# Normal-ordered Hamiltonian relative to the Fermi vacuum: a swapped pair of operators

## Setting and conventions

**Model.** Six quantum dots in a ring, one orbital per dot, six electrons. Assumed parameters: hopping $t$ = 1 meV and on-site repulsion $U$ = 2 meV.

$$H=-t\sum_{m,\sigma}\left(c^\dagger_{m\sigma}c_{m+1,\sigma}+\text{h.c.}\right)+U\sum_m n_{m\uparrow}n_{m\downarrow},\qquad m=1,\dots,6,\quad m+6\equiv m .$$

**Orbitals.** Plane waves $\varphi_k(m)=e^{ikm}/\sqrt6$ with $k=0,\pm\pi/3,\pm2\pi/3,\pi$. Their hopping energies $\varepsilon_k=-2t\cos k$ are $-2t$, $-t$ (twice), $+t$ (twice), $+2t$.

**Fermi vacuum.** $|\Phi\rangle$ has $k=0,\pm\pi/3$ filled with both spins. Labels: $i,j$ occupied; $a,b$ unoccupied; $p,q,r,s$ any spin orbital. The letter $p$ also stands for the annihilator of orbital $p$.

**Integrals.** $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, with electron 1 in $p,r$ and electron 2 in $q,s$. In this notation

$$H=\sum_{pq}h_{pq}\,p^\dagger q+\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\,p^\dagger q^\dagger s\,r .$$

For the ring,

$$\langle pq\|rs\rangle=\frac U6\,\Delta\left(\delta_{\sigma_p\sigma_r}\delta_{\sigma_q\sigma_s}-\delta_{\sigma_p\sigma_s}\delta_{\sigma_q\sigma_r}\right),$$

where $\Delta=1$ if $k_p+k_q=k_r+k_s$ modulo $2\pi$, and $\Delta=0$ otherwise. The bracket vanishes when all four spins are equal.

**Normal order.** $\{\dots\}$ puts $a^\dagger$ and $i$ to the left of $a$ and $i^\dagger$, with the sign of the permutation. Hence $\langle\Phi|\{\dots\}|\Phi\rangle=0$ for every non-empty string, and exchanging two neighbours inside the braces changes the sign.

**Question.** What are the singlet and triplet excitation energies, relative to $\langle\Phi|H|\Phi\rangle$, in the space of single excitations with momentum transfer $\pi/3$?

The pair $k=\pi/3\to2\pi/3$ alone qualifies: shifting $k=0$ or $k=-\pi/3$ by $\pi/3$ lands on an occupied orbital. With $i$ and $a$ the orbitals of this pair, the two states of zero spin projection are

$$|S\rangle,\,|T\rangle=\tfrac1{\sqrt2}\left(a^\dagger_\uparrow i_\uparrow\pm a^\dagger_\downarrow i_\downarrow\right)|\Phi\rangle ,$$

upper sign for the singlet.

## Wrong attempt (contains an error; its result is false)

**W1.** The contractions with respect to $|\Phi\rangle$ inside $p^\dagger q^\dagger s\,r$ are those of a creator with an annihilator to its right. Each equals 1 if the two orbitals coincide and are occupied, and 0 otherwise.

**W2.** The fully contracted terms give

$$E_0=\sum_i h_{ii}+\tfrac12\sum_{ij}\langle ij\|ij\rangle .$$

The singly contracted terms, together with $h$, give

$$f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle .$$

**W3.** The uncontracted term is added, and the Hamiltonian is written as

$$H'=E_0+\sum_{pq}f_{pq}\{p^\dagger q\}+\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger r\,s\}.$$

**W4.** Between single excitations, the two-body string of W3 gives $-\langle aj\|ib\rangle$, so that

$$\langle\Phi_i^a|H'-E_0|\Phi_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}-\langle aj\|ib\rangle .$$

**W5.** For the ring, $f_{aa}-f_{ii}=2t$. The integral is $0$ between equal spins and $U/6$ between the $\uparrow$ and $\downarrow$ excitations. Therefore

$$\omega'_S=2t-\frac U6,\qquad \omega'_T=2t+\frac U6 .$$

Wrong answer: singlet at 1.67 meV, triplet at 2.33 meV, singlet below triplet.

## Symptom

Apply $H'$ to the empty ring $|0\rangle$. The original $H$ has an annihilator at the right of every term, so $\langle0|H|0\rangle=0$. Rewriting an operator cannot change this value.

Let $X=\sum_{ij}\langle ij\|ij\rangle$. The normal-ordered strings have these values in $|0\rangle$:

- One-body: $\{p^\dagger q\}=p^\dagger q-\langle\Phi|p^\dagger q|\Phi\rangle$, so the $f$ term gives $-\sum_i f_{ii}=-\sum_i h_{ii}-X$.
- Two-body, in the order $s\,r$: the full operator has value 0. Its singly contracted part has value $-X$ and its fully contracted part $+\tfrac12X$. The remaining string must therefore contribute $+\tfrac12X$.
- Two-body, in the order $r\,s$: the contribution is $-\tfrac12X$.

The sum for $H'$ is

$$\langle0|H'|0\rangle=\left(\sum_i h_{ii}+\tfrac12X\right)-\left(\sum_i h_{ii}+X\right)-\tfrac12X=-X .$$

In the ring, $X$ has $2\cdot3\cdot3=18$ terms of opposite spin, each $U/6$, so $X=3U$. A ring without electrons is assigned −6 meV instead of zero. With the order $s\,r$ the last term is $+\tfrac12X$ and the sum is zero.

## The faulty line

The fault is in W3. The string left over from $p^\dagger q^\dagger s\,r$ is $\{p^\dagger q^\dagger s\,r\}$, and

$$\{p^\dagger q^\dagger r\,s\}=-\{p^\dagger q^\dagger s\,r\}.$$

W1 and W2 are correct. W4 and W5 follow correctly from W3 and carry its sign onward. With

$$V_N=\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\},$$

the attempt has replaced $V_N$ by $-V_N$, so $H'=H-2V_N$.

Renaming the summation indices does not repair W3. Exchanging $r$ and $s$ restores the string but turns the integral into $\langle pq\|sr\rangle=-\langle pq\|rs\rangle$. The order $r\,s$ is correct if the integral is written $\langle pq\|sr\rangle$ at the same time.

## Mended derivation

**M1. Wick's theorem, with signs.** Let $n_p=1$ for occupied and $0$ for unoccupied orbitals. Then

$$\begin{aligned}p^\dagger q^\dagger s\,r={}&\{p^\dagger q^\dagger s\,r\}\\&+n_p\delta_{pr}\{q^\dagger s\}+n_q\delta_{qs}\{p^\dagger r\}-n_p\delta_{ps}\{q^\dagger r\}-n_q\delta_{qr}\{p^\dagger s\}\\&+n_pn_q(\delta_{pr}\delta_{qs}-\delta_{ps}\delta_{qr}).\end{aligned}$$

A minus sign appears where a contraction spans one operator, or where two contractions cross.

**M2. Sum with the integrals.** By the antisymmetry of $\langle pq\|rs\rangle$, the four singly contracted terms are equal after renaming. Four times $\tfrac14$ gives $\sum_{pq}\sum_i\langle pi\|qi\rangle\{p^\dagger q\}$. The two fully contracted terms are equal as well and give $\tfrac12\sum_{ij}\langle ij\|ij\rangle$.

**M3. One-body part.** $\sum_{pq} h_{pq}\,p^\dagger q=\sum_{pq} h_{pq}\{p^\dagger q\}+\sum_i h_{ii}$.

**M4. Result.**

$$\boxed{H=\langle\Phi|H|\Phi\rangle+\sum_{pq}f_{pq}\{p^\dagger q\}+\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\}}$$

$$f_{pq}=h_{pq}+\sum_i\langle pi\|qi\rangle .$$

Premises: a single determinant $|\Phi\rangle$, orthonormal spin orbitals, and one- and two-body terms in $H$. The identity does not require Hartree-Fock orbitals.

**M5. Hartree-Fock orbitals.** Stationarity of $\langle\Phi|H|\Phi\rangle$ under orbital rotations gives $f_{ia}=0$ (Brillouin). Canonical orbitals in addition make $f$ diagonal. In the ring, momentum and spin conservation make $f$ diagonal in the plane waves:

$$f_{kk}=\varepsilon_k+\frac U2,\qquad E_0=-8t+\frac{3U}2 .$$

The plane waves are thus canonical Hartree-Fock orbitals of this determinant, and $E_0$ = −5 meV.

**M6. Diagrams.** Take $H_0=\sum_p f_{pp}\,p^\dagger p$ in canonical orbitals. The perturbation is then the full two-body term plus the one-body counterterm $-u_{pq}$, with $u_{pq}=\sum_i\langle pi\|qi\rangle$. Joining two legs of one two-body vertex by a bare line gives

- the tadpole, $+\sum_i\langle pi|qi\rangle$;
- the open oyster, $-\sum_i\langle pi|iq\rangle$.

Their sum is $u_{pq}$ and cancels the counterterm. For the ring with the spin-independent integrals $\langle pq|rs\rangle=(U/6)\,\Delta\,\delta_{\sigma_p\sigma_r}\delta_{\sigma_q\sigma_s}$, the diagonal values are $+U$ and $-U/2$, against a counterterm of $-U/2$. The cancellation concerns bare closing lines.

**M7. Single excitations.** The matrix element of $V_N$ is

$$\tfrac14\sum_{pqrs}\langle pq\|rs\rangle\,\langle\Phi|i^\dagger a\,\{p^\dagger q^\dagger s\,r\}\,b^\dagger j|\Phi\rangle .$$

No contraction is allowed inside the braces, so all four operators of the string pair with the outer ones: $a$ and $j$ with the two creators, $i^\dagger$ and $b^\dagger$ with the two annihilators. This gives four equal terms. The sign follows from the choice $p=a$, $q=j$, $r=i$, $s=b$ with four different orbitals:

$$a^\dagger j^\dagger b\,i\;b^\dagger j|\Phi\rangle=+\,a^\dagger i|\Phi\rangle .$$

Hence

$$\langle\Phi_i^a|H-E_0|\Phi_j^b\rangle=f_{ab}\delta_{ij}-f_{ji}\delta_{ab}+\langle aj\|ib\rangle .$$

**M8. Ring.** With $f_{aa}-f_{ii}=2t$ and the integrals of W5,

$$\omega_S=2t+\frac U6,\qquad\omega_T=2t-\frac U6 .$$

Correct answer within the stated space: singlet at 2.33 meV, triplet at 1.67 meV.

## Check without normal ordering

**Triplet.** The component with spin projection $+1$ is the single determinant $a^\dagger_\uparrow i_\downarrow|\Phi\rangle$, with four $\uparrow$ and two $\downarrow$ electrons in plane waves. Each site has densities $4/6$ and $2/6$, and the two spin species are uncorrelated:

$$E_T=-6t+6U\cdot\frac46\cdot\frac26=-6t+\frac{4U}3,\qquad E_T-E_0=2t-\frac U6 .$$

Spin symmetry gives the component $|T\rangle$ the same energy.

**Singlet.** In $|S\rangle$, each of the two determinants contributes the double occupancy $6\cdot\frac12\cdot\frac12=\frac32$ with weight $\frac12$. The cross term adds

$$\sum_m|\varphi_a^*(m)\varphi_i(m)|^2=6\cdot\frac1{36}=\frac16 .$$

The interaction energy is $U(\frac32+\frac16)$, so $E_S-E_0=2t+U/6$. Both energies agree with M8 and contradict W5.

## Size of the error

| Quantity | With the slip (meV) | Mended (meV) | Error (meV) |
|---|---|---|---|
| Singlet $\omega_S$ | 1.67 | 2.33 | −0.667 |
| Triplet $\omega_T$ | 2.33 | 1.67 | 0.667 |
| Splitting $\omega_S-\omega_T$ | −0.667 | 0.667 | −1.33 |
| Empty ring | −6 | 0 | −6 |

Each excitation energy is off by $U/3$ in magnitude, and the splitting has the wrong sign.

**The operator behind the table.** In the site basis, the contraction of $c^\dagger_{m\sigma}$ with $c_{m\sigma}$ is $\tfrac12$, and contractions between different spins vanish. Therefore

$$V_N=U\sum_m\left(n_{m\uparrow}-\tfrac12\right)\left(n_{m\downarrow}-\tfrac12\right).$$

With $K$ the hopping term and $\hat N$ the electron number, $H'=H-2V_N$ becomes

$$H'=K-U\sum_m n_{m\uparrow}n_{m\downarrow}+U\hat N-3U .$$

The slip turns the repulsive ring into an attractive one. At six electrons, a site configuration with $D$ doubly occupied dots has its diagonal energy shifted by $U(3-2D)$. For $D=0$ this is 6 meV, and for $D=3$ it is −6 meV.

## Where the slip stays hidden

$E_0$ and $f$ do not contain $V_N$, so both are the same in $H$ and $H'$. The second-order energy, with $E_0+\sum_p f_{pp}\{p^\dagger p\}$ as zeroth-order Hamiltonian, is quadratic in $V_N$ and also unchanged:

$$E^{(2)}=-\left(\frac U6\right)^2\sum\frac1{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.$$

The sum runs over pairs $i\!\uparrow\,\to a\!\uparrow$, $j\!\downarrow\,\to b\!\downarrow$ with opposite momentum transfers $\pm q$:

| $q$ | Denominators |
|---|---|
| $\pi/3$ and $-\pi/3$ | one of $4t$ for each |
| $2\pi/3$ and $-2\pi/3$ | four of $6t$ for each |
| $\pi$ | one of $8t$, four of $6t$, four of $4t$ |

The total is $29/(8t)$, hence

$$E^{(2)}=-\frac{29\,U^2}{288\,t},$$

which is −0.403 meV for both signs of $V_N$.

A quantity even in $V_N$ has the same value for both string orders. A test of the string order therefore needs a quantity that is not even in $V_N$, such as the empty-ring energy or the singlet-triplet splitting.

The factor $\lambda$ multiplying $V_N$ is varied in the plot of the singlet-triplet splitting and the second-order energy, with $E_0$ and $f$ unchanged and with $t$ = 1 meV and $U$ = 2 meV. Between the mended order at $\lambda=1$ and the slip at $\lambda=-1$, the straight line of the splitting changes sign, while the parabola of $E^{(2)}$ returns to the same value.

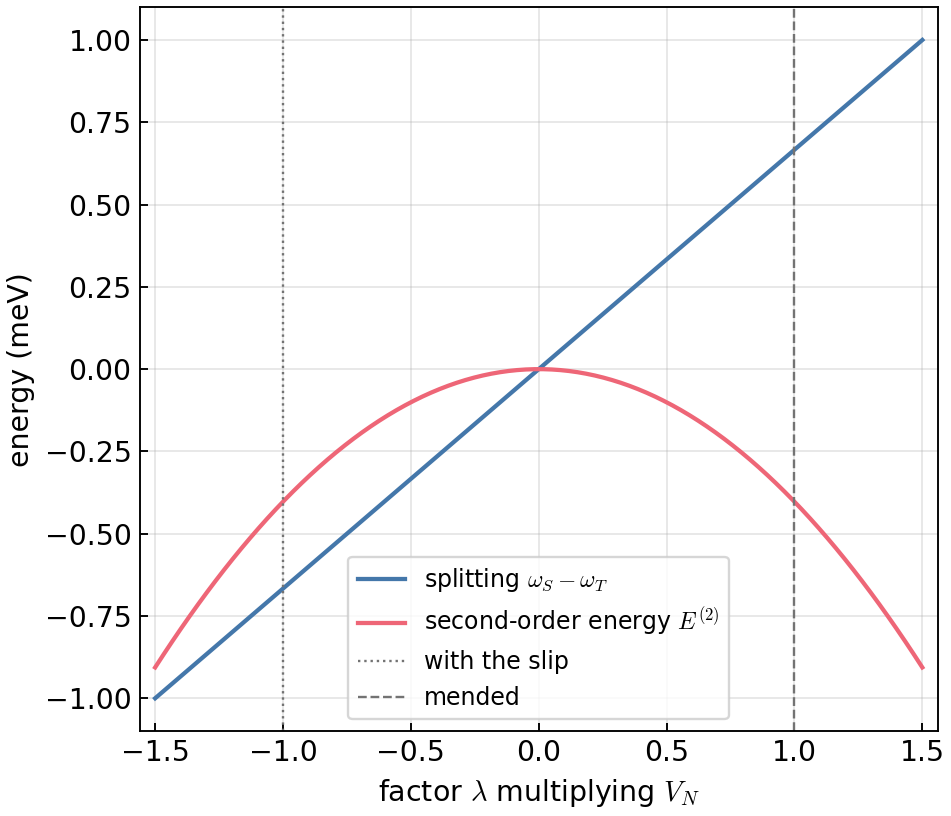

